\section*{Effective data in reweighted transfer between two oxidation furnaces: an inverse problem}

\subsection*{1. Model and data}

A virtual-metrology model predicts the oxide thickness $y$ of a wafer from a feature vector $x$ recorded during its run. Labelled wafers come from a source furnace. The model is to serve a target furnace whose zone temperatures are shifted, so the source wafers are reweighted to represent the target. The shift is to be inferred from the loss of effective data that the reweighting causes.

Premises:
\begin{enumerate}
\item[P1.] $x=(T,z)$, where $T=(T_1,T_2)$ holds the temperatures of two heating zones and $z$ the remaining features, at least one in number. In the source furnace $x$ is normal with mean $\mu$, positive definite covariance $\Sigma$ and density $f$.
\item[P2.] In the target furnace $x$ is normal with the same covariance, mean $\mu+\delta(u)$ and density $g_u$. A trim $u=(u_1,u_2)$ of the target's zone set points moves the mean of $T$ by $u$ and changes nothing else: $\delta(u)=(\delta_T+u,\ \delta_z)$.
\item[P3.] The distribution of $y$ at given $x$ is the same in both furnaces.
\item[P4.] The $n$ source wafers come from separate runs and are independent draws. The same $n$ wafers serve for every trim.
\item[P5.] The weight of a wafer is the density ratio $w=g_u(x)/f(x)$ itself, neither estimated nor clipped.
\end{enumerate}
Vectors are columns, $\mathrm E$ is the expectation over the source furnace, and $\ln$ is the natural logarithm. The effective sample size of weights $w_1,\dots,w_n$ is defined as
\begin{equation}
n_{\mathrm{eff}}=\frac{\left(\sum_i w_i\right)^2}{\sum_i w_i^2}.
\label{eq:ess}
\end{equation}

\paragraph{Data.} A transfer calculation obeying P1--P5 uses $n=20000$ source wafers. It reports $n_{\mathrm{eff}}$ for six trims $u=h\xi$, with $\xi=(s,t)$ and step $h=0.25$~K; it reports neither the weights nor the densities. The values are made for this exercise and rounded to the nearest $100$.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $s$ & $t$ & $n_{\mathrm{eff},k}$ \\
\hline
1 & 0 & 0 & $7800$ \\
2 & 1 & 0 & $9900$ \\
3 & 2 & 0 & $7100$ \\
4 & 0 & 1 & $10400$ \\
5 & 0 & 2 & $9500$ \\
6 & 1 & 1 & $15300$ \\
\hline
\end{tabular}
\end{center}

\paragraph{Wanted.} The offsets of the two zones and their run-to-run scatter and correlation, all at fixed $z$, and the part of the furnace mismatch that no trim removes, each with a standard error.

\subsection*{2. Forward problem: the exponential loss}

By P3 and P5, $\mathrm E[w\,\ell(x,y)]$ equals the target mean of any integrable loss $\ell$. This is the purpose of the weights. Their cost follows from \eqref{eq:ess}. Let the labels carry independent noise terms $e_i$ of mean zero and variance $\tau^2$, independent of the features. At fixed features the weighted mean $\sum_i w_ie_i/\sum_i w_i$ has variance $\tau^2/n_{\mathrm{eff}}$, that of a plain mean over $n_{\mathrm{eff}}$ wafers. Positivity of the weights and the Cauchy--Schwarz inequality give $1\le n_{\mathrm{eff}}\le n$.

Define the squared Mahalanobis distance between the furnaces,
\begin{equation}
q=D^2=\delta^\top\Sigma^{-1}\delta .
\end{equation}
The two densities share their normalisation and their term quadratic in $x$. Both cancel in the ratio:
\begin{equation}
\ln w=\delta^\top\Sigma^{-1}(x-\mu)-\frac{q}{2}.
\label{eq:logw}
\end{equation}
The first term is linear in $x$. In the source furnace it has mean zero and variance $\delta^\top\Sigma^{-1}\Sigma\,\Sigma^{-1}\delta=q$. Hence $\ln w$ is normal with mean $-q/2$ and variance $q$. A normal variable $\eta$ of mean $m$ and variance $v$ has $\mathrm E\,e^{\eta}=e^{m+v/2}$, by completion of the square. With $\eta=\alpha\ln w$,
\begin{equation}
\mathrm E\,w^\alpha=\exp\!\left[\tfrac12\alpha(\alpha-1)q\right],
\qquad \mathrm E\,w=1,\qquad \mathrm E\,w^2=e^{D^2}.
\label{eq:mom}
\end{equation}

Write $m_1=n^{-1}\sum_i w_i$ and $m_2=n^{-1}\sum_i w_i^2$, so that $n_{\mathrm{eff}}/n=m_1^2/m_2$. By P4 and the strong law of large numbers, $m_1\to1$ and $m_2\to e^{q}$. Therefore, with probability one,
\begin{equation}
\frac{n_{\mathrm{eff}}}{n}\ \longrightarrow\ e^{-D^2}\qquad(n\to\infty,\ D\ \text{fixed}).
\label{eq:law}
\end{equation}
Call $e^{-D^2}$ the retained fraction. The asymptotic effective sample size is $n\,e^{-D^2}$, and the number of features enters through $D$ alone. The condition of fixed $D$ is needed: for $D^2>\ln n$ the expression $n\,e^{-D^2}$ lies below the bound $n_{\mathrm{eff}}\ge1$.

Read backwards, \eqref{eq:law} makes each datum a consistent estimate of a squared distance:
\begin{equation}
\hat q=\ln\frac{n}{n_{\mathrm{eff}}}=\ln m_2-2\ln m_1 .
\label{eq:qhat}
\end{equation}

\subsection*{3. Dependence on the trim}

Split $\Sigma$ into blocks $\Sigma_{TT}$, $\Sigma_{Tz}$, $\Sigma_{zT}$, $\Sigma_{zz}$ and put $B=\Sigma_{Tz}\Sigma_{zz}^{-1}$. The residual $T-Bz$ is uncorrelated with $z$. Its covariance $S$ and its mean shift $b$ at zero trim are
\begin{equation}
S=\Sigma_{TT}-B\,\Sigma_{zz}B^\top,\qquad b=\delta_T-B\,\delta_z .
\label{eq:schur}
\end{equation}
Thus $b$ is the mean zone temperature of the target minus that of the source at equal $z$, and $S$ is the covariance of the zone temperatures at fixed $z$. Write $S_{11}=\sigma_1^2$, $S_{22}=\sigma_2^2$, $S_{12}=\rho\,\sigma_1\sigma_2$.

The form $\delta^\top\Sigma^{-1}\delta'$ of two shifts is unchanged by an invertible linear change of features. In the features $(T-Bz,\ z)$ the covariance is block diagonal. For two trims $u$ and $u'$ this gives
\begin{equation}
c(u,u')\equiv\delta(u)^\top\Sigma^{-1}\delta(u')=(b+u)^\top S^{-1}(b+u')+q_z,
\label{eq:cross}
\end{equation}
where $q_z=\delta_z^\top\Sigma_{zz}^{-1}\delta_z\ge0$. At $u'=u$,
\begin{equation}
q(u)=(b+u)^\top S^{-1}(b+u)+q_z .
\label{eq:surface}
\end{equation}
This is a paraboloid with minimum $q_z$ at the trim $u_*=-b$. The floor $q_z$ is the squared distance between the furnaces in the features that the trim does not move. There are six unknowns,
\begin{equation}
\theta=(b_1,\ b_2,\ \sigma_1,\ \sigma_2,\ \rho,\ q_z).
\end{equation}

\subsection*{4. Inversion}

In the scaled trim $\xi=u/h$, equation \eqref{eq:surface} reads
\begin{equation}
q(\xi)=q_1+2\gamma^\top\xi+\xi^\top A\,\xi,\qquad A=h^2S^{-1},\qquad \gamma=h\,S^{-1}b,
\label{eq:poly}
\end{equation}
where $q_k$ is the value at the $k$th trim $\xi_k$. Along the first axis, $q_2=q_1+2\gamma_1+A_{11}$ and $q_3=q_1+4\gamma_1+4A_{11}$. The second axis gives the same pair for $q_4$ and $q_5$, with $\gamma_2$ and $A_{22}$. The last trim gives $q_6=q_2+q_4-q_1+2A_{12}$. Solving,
\begin{equation}
\begin{aligned}
A_{11}&=\tfrac12(q_1-2q_2+q_3), & \gamma_1&=\tfrac14(4q_2-3q_1-q_3),\\
A_{22}&=\tfrac12(q_1-2q_4+q_5), & \gamma_2&=\tfrac14(4q_4-3q_1-q_5),\\
A_{12}&=\tfrac12(q_1-q_2-q_4+q_6).
\end{aligned}
\label{eq:diffs}
\end{equation}
Put $M=A^{-1}$. The minimum satisfies $A\xi_*+\gamma=0$, so
\begin{equation}
\xi_*=-M\gamma,\qquad b=-h\,\xi_*,\qquad S=h^2M,\qquad q_z=q_1+\gamma^\top\xi_* .
\label{eq:inverse}
\end{equation}
The solution is unique. It is admissible when $A$ is positive definite and $q_z\ge0$. Six data fix six parameters, so no residual is left with which to test P1--P5 beyond these inequalities.

Inserting \eqref{eq:diffs} into \eqref{eq:poly} and collecting the coefficient of each $q_k$ gives the surface directly in terms of the data:
\begin{equation}
q(\xi)=\sum_{k=1}^{6}L_k(\xi)\,q_k ,
\label{eq:lagrange}
\end{equation}
\begin{equation}
\begin{aligned}
L_1&=\tfrac12(1-s-t)(2-s-t), & L_2&=s(2-s-t), & L_3&=\tfrac12 s(s-1),\\
L_4&=t(2-s-t), & L_5&=\tfrac12 t(t-1), & L_6&=st .
\end{aligned}
\end{equation}
Each $L_k$ equals 1 at its own trim and 0 at the other five.

\paragraph{Numbers.} Equation \eqref{eq:qhat} turns the data into
\begin{equation}
(\hat q_1,\dots,\hat q_6)=(0.9416,\ 0.7032,\ 1.0356,\ 0.6539,\ 0.7444,\ 0.2679).
\end{equation}
With these in place of the $q_k$, \eqref{eq:diffs} gives
\begin{equation}
A=\begin{pmatrix} 0.2854 & -0.0738\\ -0.0738 & 0.1891 \end{pmatrix},\qquad
\gamma=\begin{pmatrix} -0.2619\\ -0.2384 \end{pmatrix}.
\end{equation}
Both $A_{11}$ and $\det A=0.0485$ are positive, so $A$ is positive definite. From \eqref{eq:inverse}, $\xi_*=(1.383,\ 1.801)$ and
\begin{equation}
\begin{aligned}
b_1&=-0.346\ \mathrm K, & \sigma_1&=0.494\ \mathrm K, & \rho&=0.318,\\
b_2&=-0.450\ \mathrm K, & \sigma_2&=0.606\ \mathrm K, & q_z&=0.150.
\end{aligned}
\end{equation}
The floor is positive, and the solution is admissible.

\subsection*{5. Errors of the data}

\paragraph{Sampling.} Linearise \eqref{eq:qhat} about $m_1=1$, $m_2=e^{q}$. The first-order change is $e^{-q}(m_2-e^{q})-2(m_1-1)$. For trim $k$, with weight function $w_k(x)$, this is a mean over wafers:
\begin{equation}
\hat q_k-q_k\simeq\frac1n\sum_{i=1}^{n}\psi_k(x_i),\qquad \psi_k=e^{-q_k}w_k^2-2w_k+1 .
\label{eq:psi}
\end{equation}
By \eqref{eq:mom}, $\mathrm E\,\psi_k=0$. All six estimates use the same wafers, so their covariances are needed.

By \eqref{eq:logw}, $\ln w_k$ and $\ln w_l$ are jointly normal. Their covariance is the form \eqref{eq:cross},
\begin{equation}
c_{kl}=q_z+(\xi_k-\xi_*)^\top A\,(\xi_l-\xi_*),\qquad c_{kk}=q_k .
\label{eq:ckl}
\end{equation}
The combination $\alpha\ln w_k+\beta\ln w_l$ has mean $-(\alpha q_k+\beta q_l)/2$ and variance $\alpha^2q_k+\beta^2q_l+2\alpha\beta c_{kl}$. Hence
\begin{equation}
\mathrm E\,w_k^\alpha w_l^\beta=\exp\!\left[\tfrac12\alpha(\alpha-1)q_k+\tfrac12\beta(\beta-1)q_l+\alpha\beta\,c_{kl}\right].
\end{equation}
Multiply out $(\psi_k-1)(\psi_l-1)$. The product of the two squares has expectation $e^{4c_{kl}}$. Each of the two mixed products gives $-2e^{2c_{kl}}$, and the product of the linear terms gives $4e^{c_{kl}}$. Subtracting the product of the means, which is 1, leaves
\begin{equation}
\mathrm E\,\psi_k\psi_l=V(c_{kl}),\qquad V(c)=e^{4c}-4e^{2c}+4e^{c}-1 .
\label{eq:V}
\end{equation}
All moments of the weights are finite, so the multivariate central limit theorem and the delta method apply. As $n\to\infty$, the six quantities $\sqrt n\,(\hat q_k-q_k)$ become jointly normal with mean zero and covariance $V(c_{kl})$.

A single estimate thus has asymptotic standard error $\sqrt{V(q)/n}$. Expanding the exponentials,
\begin{equation}
V(q)=\sum_{j=2}^{\infty}\frac{(2^j-2)^2}{j!}\,q^j=2q^2+6q^3+\dots
\label{eq:series}
\end{equation}
Every coefficient is positive. For $q>0$ the relative error $\sqrt{V(q)/n}\,/q$ therefore exceeds $\sqrt{2/n}$ and rises with $q$. For large $q$, $V(q)\,e^{-4q}\to1$. 

\paragraph{Rounding.} Model the rounding errors as uniform over one step $\Delta=100$, independent of one another and of the sampling errors. Each has variance $\Delta^2/12$. Since $d\hat q=-dn_{\mathrm{eff}}/n_{\mathrm{eff}}$, the covariance of the six estimates is
\begin{equation}
C_{kl}=\frac{V(c_{kl})}{n}+\frac{\Delta^2}{12\,n_{\mathrm{eff},k}^2}\,I_{kl},
\label{eq:C}
\end{equation}
with $I$ the unit matrix. Convention for all error bars below: one standard error, propagated to first order, with the asymptotic covariance used at the given $n$ and evaluated at the inferred parameters.

\begin{center}
\begin{tabular}{ccccc}
\hline
$k$ & $\hat q_k$ & sampling error & rounding error & correlation with $\hat q_1$ \\
\hline
1 & $0.942$ & $0.0362$ & $0.0037$ & $1$ \\
2 & $0.703$ & $0.0193$ & $0.0029$ & $0.46$ \\
3 & $1.036$ & $0.0455$ & $0.0041$ & $0.04$ \\
4 & $0.654$ & $0.0167$ & $0.0028$ & $0.60$ \\
5 & $0.744$ & $0.0216$ & $0.0030$ & $0.10$ \\
6 & $0.268$ & $0.0040$ & $0.0019$ & $0.44$ \\
\hline
\end{tabular}
\end{center}

\subsection*{6. Errors of the parameters}

Equations \eqref{eq:diffs} are linear. Changes $dq_k$ of the data therefore give $dA$ and $d\gamma$ by the same formulas.

\paragraph{Offsets.} Differentiating $A\xi_*+\gamma=0$ gives $A\,d\xi_*=-(d\gamma+dA\,\xi_*)$. With $b=-h\xi_*$,
\begin{equation}
db=h\,M\,(d\gamma+dA\,\xi_*).
\label{eq:db}
\end{equation}

\paragraph{Scatter and correlation.} Differentiating $AM=I$ gives $dM=-M\,dA\,M$. From $\sigma_j=h\sqrt{M_{jj}}$ and $\rho=M_{12}/\sqrt{M_{11}M_{22}}$,
\begin{equation}
d\sigma_j=\frac{h\,dM_{jj}}{2\sqrt{M_{jj}}},\qquad
d\rho=\frac{dM_{12}}{\sqrt{M_{11}M_{22}}}-\frac{\rho}{2}\left(\frac{dM_{11}}{M_{11}}+\frac{dM_{22}}{M_{22}}\right).
\label{eq:dsig}
\end{equation}

\paragraph{Floor.} In $q_z=q(\xi_*)$ both the surface and the position of its minimum change. The gradient vanishes at $\xi_*$, so the displacement contributes nothing at first order. By \eqref{eq:lagrange},
\begin{equation}
dq_z=\sum_{k=1}^{6}L_k(\xi_*)\,dq_k .
\label{eq:dqz}
\end{equation}

Equations \eqref{eq:db}--\eqref{eq:dqz} define the Jacobian $J$ in $d\theta=J\,dq$. Its entries follow, with temperatures in units of $h$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
 & $dq_1$ & $dq_2$ & $dq_3$ & $dq_4$ & $dq_5$ & $dq_6$ \\
\hline
$db_1/h$ & $4.56$ & $-6.05$ & $1.72$ & $-5.78$ & $0.99$ & $4.56$ \\
$db_2/h$ & $6.23$ & $-6.02$ & $0.67$ & $-10.15$ & $3.83$ & $5.44$ \\
$d\sigma_1/h$ & $-3.72$ & $5.35$ & $-1.92$ & $2.09$ & $-0.29$ & $-1.50$ \\
$d\sigma_2/h$ & $-5.65$ & $2.32$ & $-0.24$ & $8.98$ & $-3.57$ & $-1.84$ \\
$d\rho$ & $-2.85$ & $2.71$ & $-0.28$ & $2.99$ & $-0.42$ & $-2.15$ \\
$dq_z$ & $1.29$ & $-1.64$ & $0.27$ & $-2.13$ & $0.72$ & $2.49$ \\
\hline
\end{tabular}
\end{center}

The covariance of the parameters is
\begin{equation}
\operatorname{Cov}\theta=J\,C\,J^\top .
\label{eq:cov}
\end{equation}
The two terms of \eqref{eq:C} contribute separately, and their standard errors add in quadrature.

\begin{center}
\begin{tabular}{ccccc}
\hline
parameter & estimate & sampling & rounding & total error \\
\hline
$b_1$ (K) & $-0.346$ & $0.028$ & $0.008$ & $0.029$ \\
$b_2$ (K) & $-0.450$ & $0.034$ & $0.011$ & $0.036$ \\
$\sigma_1$ (K) & $0.494$ & $0.027$ & $0.006$ & $0.028$ \\
$\sigma_2$ (K) & $0.606$ & $0.033$ & $0.009$ & $0.035$ \\
$\rho$ & $0.318$ & $0.068$ & $0.016$ & $0.070$ \\
$q_z$ & $0.150$ & $0.029$ & $0.010$ & $0.031$ \\
\hline
\end{tabular}
\end{center}

At equal $z$, both zones of the untrimmed target are colder than those of the source. At fixed $z$, the two zones fluctuate with positive correlation. The furnaces differ in $z$ as well. Each of $b_1$, $b_2$, $\rho$ and $q_z$ lies more than three standard errors from zero.

The error of $\hat q_1$ is positively correlated with those of $\hat q_2$ and $\hat q_4$, and it enters \eqref{eq:dqz} with the opposite sign. These errors partly cancel in the floor. Dropping the off-diagonal entries of $C$ would raise the standard error of $q_z$ from $0.031$ to $0.071$.

\subsection*{7. Predictions from the inferred surface}

Any quantity with first-order change $\sum_k a_k\,dq_k$ has variance $a^\top Ca$. This rule gives the errors below.

\paragraph{Best trim.} Raise zone 1 by $0.35$~K and zone 2 by $0.45$~K. The retained fraction then reaches its ceiling,
\begin{equation}
e^{-q_z}=0.861\pm0.027,
\end{equation}
against $0.39$ without trim. The gain in effective data is
\begin{equation}
G=e^{q_1-q_z}=2.21\pm0.07,
\end{equation}
where the error follows from $dG/G=dq_1-\sum_kL_k(\xi_*)\,dq_k$.

The trim is varied in the figure for zone 1 alone, for zone 2 alone and for both zones equally, with $b$, $S$ and $q_z$ fixed at their inferred values; the three curves of the retained fraction pass through the six data by construction. Trimming one zone retains at most $0.50$ (zone 1) or $0.53$ (zone 2). An equal trim of both by $0.38$~K retains $0.84$, just below the ceiling of $0.86$, which it misses because $b_1\ne b_2$.

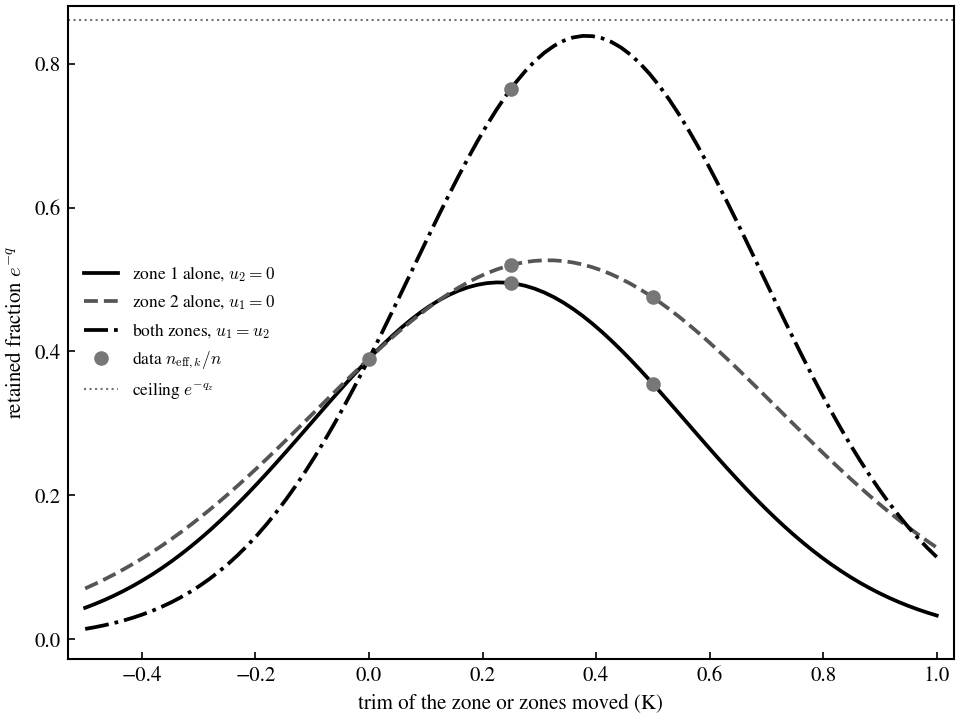

\paragraph{Tolerance.} Let the trim miss its best value by $\varepsilon$ in each zone, with equal or opposite signs: $u-u_*=\varepsilon\,(1,\pm1)$. By \eqref{eq:surface}, $q-q_z=A_\pm\varepsilon^2/h^2$ with $A_\pm=A_{11}+A_{22}\pm2A_{12}$. Relative to its ceiling, the retained fraction is
\begin{equation}
e^{-(q-q_z)}=2^{-(\varepsilon/\varepsilon_\pm)^2},\qquad
\varepsilon_\pm=h\sqrt{\frac{\ln2}{A_\pm}},\qquad
\frac{d\varepsilon_\pm}{\varepsilon_\pm}=-\frac{dA_\pm}{2A_\pm}.
\end{equation}
Half of the effective data is lost at
\begin{equation}
\varepsilon_+=(0.364\pm0.027)\ \mathrm K,\qquad
\varepsilon_-=(0.264\pm0.005)\ \mathrm K.
\end{equation}
Twice these misses leave $1/16$ of the ceiling. The opposed miss has the tighter tolerance because $\rho>0$ makes $A_{12}$ negative.

\paragraph{A larger shift.} Let both zones of the untrimmed target fall by a further $0.5$~K. Under P2 this is the trim $\xi=(-2,\ -2)$. Equation \eqref{eq:lagrange}, with $a_k=L_k(\xi)$, gives
\begin{equation}
D^2=4.25\pm0.38.
\end{equation}
The asymptotic effective sample size of the $20000$ wafers is then $290$. One standard error in $D^2$ spans the range from $190$ to $420$. 

\subsection*{8. What the data leave open}

For any set of trims, the logarithms of the weights are jointly normal with means $-q_k/2$ and covariances $c_{kl}$. By \eqref{eq:cross} these depend on $b$, $S$ and $q_z$ and on nothing else. Two furnace pairs that share these parameters give the same distribution of all effective sample sizes, whatever the trims and whatever $n$.

Such pairs are constructed as follows. Choose any $B$, any positive definite $\Sigma_{zz}$ and any $\delta_z$ with $\delta_z^\top\Sigma_{zz}^{-1}\delta_z=q_z$. Set
\begin{equation}
\Sigma_{Tz}=B\,\Sigma_{zz},\qquad \Sigma_{TT}=S+B\,\Sigma_{zz}B^\top,\qquad \delta_T=b+B\,\delta_z .
\end{equation}
By \eqref{eq:schur}, each choice returns the same $b$ and $S$. The data thus determine the zone shift at equal $z$ and leave the unconditional shift $\delta_T$ open.

One more piece of information per zone bounds the difference. Apply the Cauchy--Schwarz inequality to $(B\delta_z)_j$, written as the scalar product of $\Sigma_{zz}^{-1/2}\delta_z$ with the $j$th row of $B\,\Sigma_{zz}^{1/2}$:
\begin{equation}
\left|\delta_{T,j}-b_j\right|\le\sqrt{q_z\left[(\Sigma_{TT})_{jj}-\sigma_j^2\right]},\qquad j=1,2 .
\end{equation}
A record of the total variance $(\Sigma_{TT})_{jj}$ of zone $j$ therefore confines its unconditional shift to an interval about $b_j$. If the zone temperatures are uncorrelated with the other features, then $B=0$ and the interval shrinks to a point: the target's zones are colder than the source's by $(0.346\pm0.029)$~K and $(0.450\pm0.036)$~K.